Appendix: Injection ratio of lifetimes for a deep metal level in silicon

A dissolved metal atom that introduces one deep level exchanges electrons with the conduction band and holes with the valence band. When emission from the level and the equilibrium minority carriers are negligible, the doping type and the two capture coefficients of the level fix the ratio of its lifetimes at high and at low injection. This appendix derives the ratio for both doping types and evaluates it for a model of interstitial Fe in n-type silicon.

1. Premises and notation

(a) The metal has concentration N and introduces a single level at energy E_t with two charge states. The fraction f of the centres holds the electron, and the fraction 1 − f lacks it.

(b) An empty centre captures electrons at the rate c_n n, and a filled centre captures holes at the rate c_p p. Here n and p are the carrier densities, and c_n and c_p are constant capture coefficients (volume per time).

(c) The carriers are nondegenerate. The emission rates per centre, e_n for electrons and e_p for holes, keep their equilibrium values under injection.

(d) The sample is uniform and in a steady state, and recombination proceeds through this level alone.

(e) The excess densities are equal: n = n0 + Δ and p = p0 + Δ with Δ > 0. The subscript 0 denotes thermal equilibrium. Section 4 derives the condition under which the charge stored on the level is compatible with this premise.

The lifetime is defined as τ = Δ/U, where U is the net recombination rate per volume.

2. Emission rates from detailed balance

In equilibrium each capture process is balanced by its own inverse:

c_n n0 (1 − f0) = e_n f0,   c_p p0 f0 = e_p (1 − f0).   (1)

With E_F the Fermi energy, k the Boltzmann constant and the degeneracy factor of the level absorbed into E_t, the occupation obeys (1 − f0)/f0 = exp[(E_t − E_F)/kT]. The nondegenerate densities are n0 = N_c exp[−(E_c − E_F)/kT] and p0 = N_v exp[−(E_F − E_v)/kT], where N_c and N_v are the effective densities of states at the band edges E_c and E_v. Inserting these into (1) removes E_F:

e_n = c_n n1,   n1 = N_c exp[−(E_c − E_t)/kT],
e_p = c_p p1,   p1 = N_v exp[−(E_t − E_v)/kT].   (2)

The densities n1 and p1 are those that the bands would hold if the Fermi energy lay at E_t. Multiplying n1 = n0 (1 − f0)/f0 by p1 = p0 f0/(1 − f0) gives

n1 p1 = n0 p0.   (3)

3. Net recombination rate

The net capture rates of electrons and of holes are

U_n = N c_n [n (1 − f) − n1 f],
U_p = N c_p [p f − p1 (1 − f)].   (4)

In a steady state f is constant, so U_n = U_p = U. This equality is linear in f, and its solution is

f = (c_n n + c_p p1)/D,   1 − f = (c_n n1 + c_p p)/D,
D = c_n (n + n1) + c_p (p + p1).   (5)

Inserting (5) into U_n, the terms c_n n n1 cancel:

U = N c_n [n (c_n n1 + c_p p) − n1 (c_n n + c_p p1)]/D
  = N c_n c_p (n p − n1 p1)/D.   (6)

By (3) and premise (e), the driving term is

n p − n1 p1 = (n0 + Δ)(p0 + Δ) − n0 p0 = Δ (n0 + p0 + Δ).   (7)

Define the two capture time constants

τ_n0 = 1/(c_n N),   τ_p0 = 1/(c_p N).

Dividing Δ by (6) then yields

τ(Δ) = [τ_p0 (n0 + n1 + Δ) + τ_n0 (p0 + p1 + Δ)]/(n0 + p0 + Δ).   (8)

The time constants are attached crosswise: τ_p0 multiplies the electron densities and τ_n0 the hole densities.

4. Charge stored on the level

The change of occupation follows from (5). Subtract f0 and use f0 n1 = (1 − f0) n0 and (1 − f0) p1 = f0 p0, which are the balances (1) with (2) inserted:

f − f0 = Δ [c_n (1 − f0) − c_p f0]/D.   (9)

The stored charge, in units of the elementary charge and relative to Δ, has the magnitude N |f − f0|/Δ. The bracket in (9) does not depend on Δ, while D grows with Δ. The relative stored charge is therefore bounded by its value at vanishing injection:

s = N |c_n (1 − f0) − c_p f0| / [c_n (n0 + n1) + c_p (p0 + p1)].   (10)

Premise (e) is self-consistent when s ≪ 1.

5. Low and high injection

Setting Δ → 0 in (8) gives the low-injection lifetime

τ_low = [τ_p0 (n0 + n1) + τ_n0 (p0 + p1)]/(n0 + p0).   (11)

When Δ is large compared with n0, p0, n1 and p1, the terms in Δ dominate the numerator and the denominator of (8):

τ_high = τ_n0 + τ_p0.   (12)

High injection here means this limit of (8), taken under premises (a) to (e). The doping type and the emission densities have dropped out of (12).

Between the limits, the numerator of (8) is τ_low (n0 + p0) + τ_high Δ, so the lifetime is a weighted mean:

τ(Δ) = (1 − w) τ_low + w τ_high,   w = Δ/(n0 + p0 + Δ).   (13)

Consequently (τ − τ_low)/τ_low = w (τ_high/τ_low − 1). The lifetime differs little from τ_low when the magnitude of this product is small compared with 1. If τ_high/τ_low is large, this requires a correspondingly small w.

6. The ratio in n-type silicon

Let q = c_p/c_n, so that τ_n0 = q τ_p0. Factoring τ_p0 n0 out of the numerator of (11) and dividing (12) by the result gives

τ_high/τ_low = (1 + q)(1 + p0/n0)/(1 + ε_n),
ε_n = [n1 + q (p0 + p1)]/n0.   (14)

This form holds for any position of the level. It reduces to 1 + c_p/c_n under three conditions:

p0 ≪ n0,   n1 ≪ n0,   c_p (p0 + p1) ≪ c_n n0.   (15)

The third condition states in what sense p1 has to be small: p1 is compared with the electron density after weighting by the capture coefficients. Under (15),

τ_low = τ_p0,   R_n = τ_high/τ_low = 1 + c_p/c_n   (n-type).   (16)

The occupation of the level gives the same result by a second route. Without emission, the recombination rate is the hole capture rate N c_p p f. At low injection (15) makes f approach 1, so each centre is ready to capture a hole and 1/τ_low = N c_p. At high injection n and p both approach Δ, and (5) gives f = c_n/(c_n + c_p). The rate per excess carrier falls by this factor, and the lifetime rises by its inverse, 1 + c_p/c_n.

7. The ratio in p-type silicon

Factoring τ_n0 p0 out of (11) instead gives

τ_high/τ_low = (1 + 1/q)(1 + n0/p0)/(1 + ε_p),
ε_p = [p1 + (n0 + n1)/q]/p0.   (17)

The conditions are now n0 ≪ p0, p1 ≪ p0 and c_n (n0 + n1) ≪ c_p p0. They lead to

τ_low = τ_n0,   R_p = τ_high/τ_low = 1 + c_n/c_p   (p-type).   (18)

The two ratios of one level are linked. From (16) and (18), 1/R_n = 1/(1 + q) and 1/R_p = q/(1 + q), hence

1/R_n + 1/R_p = 1.   (19)

A level whose lifetime hardly changes with injection in one doping type therefore has a strongly injection-dependent lifetime in the other.

The two ratios cross at R_n = R_p = 2, where c_p = c_n; away from this point one falls towards 1 while the other keeps growing. The curves show (16) and (18) against c_p/c_n on logarithmic axes, with emission and the equilibrium minority carriers neglected.

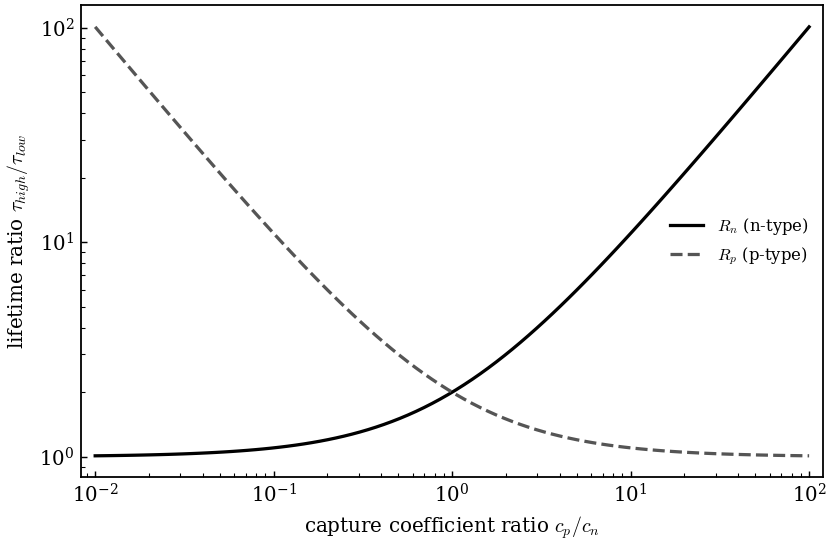

Equation (19) also governs how well q can be extracted. In n-type material q = R_n − 1, so an error δR_n in the ratio produces an equal absolute error in q. The relative errors obey

δq/q = [R_n/(R_n − 1)] δR_n/R_n = R_p δR_n/R_n.   (20)

The amplification factor in n-type material is the lifetime ratio that the same level would have in p-type material.

8. Illustration: a model of interstitial Fe in n-type silicon

Consider silicon at 300 K with an equilibrium electron density of 10¹⁵ cm⁻³ and an interstitial Fe concentration of 10¹² cm⁻³. The band gap is 1.12 eV (compiled value at 300 K, Wing 2021). The Fe atom is represented by a single level with these assumed parameters:

E_t − E_v = 0.4 eV
c_n = 5 × 10⁻⁸ cm³/s
c_p = 10⁻⁹ cm³/s

The effective densities of states are also assumed: N_c = 3 × 10¹⁹ cm⁻³ and N_v = 2 × 10¹⁹ cm⁻³. The lifetimes and ratios below are results of this model.

First, the conditions. With E_c − E_t = 0.720 eV, equation (2) gives n1 = 2.41 × 10⁷ cm⁻³ and p1 = 3.81 × 10¹² cm⁻³, and (3) gives p0 = 9.18 × 10⁴ cm⁻³. The three quantities that (15) requires to be small are

p0/n0 = 9.2 × 10⁻¹¹
n1/n0 = 2.4 × 10⁻⁸
c_p (p0 + p1)/(c_n n0) = 7.6 × 10⁻⁵

The bound (10) on the relative stored charge is s = 2.0 × 10⁻⁵. All four numbers lie below one thousandth, so (16) applies.

Second, the lifetimes. The time constants are τ_p0 = 1 ms and τ_n0 = 0.0200 ms. Hence τ_low = 1 ms from (16) and τ_high = 1.02 ms from (12). Their ratio is

R_n = 1 + c_p/c_n = 1.0200.

The full expression (14), with n1, p1 and p0 retained, gives 1.0199.

Third, the sensitivity. If R_n is determined with a relative uncertainty of 1 %, equation (20) gives a relative uncertainty of 51 % in c_p/c_n, because the amplification factor is R_p = 51. In this model the n-type lifetime rises by 2 % from low to high injection: hole capture is the slow step in both limits, and the added electron-capture time τ_n0 is small beside τ_p0.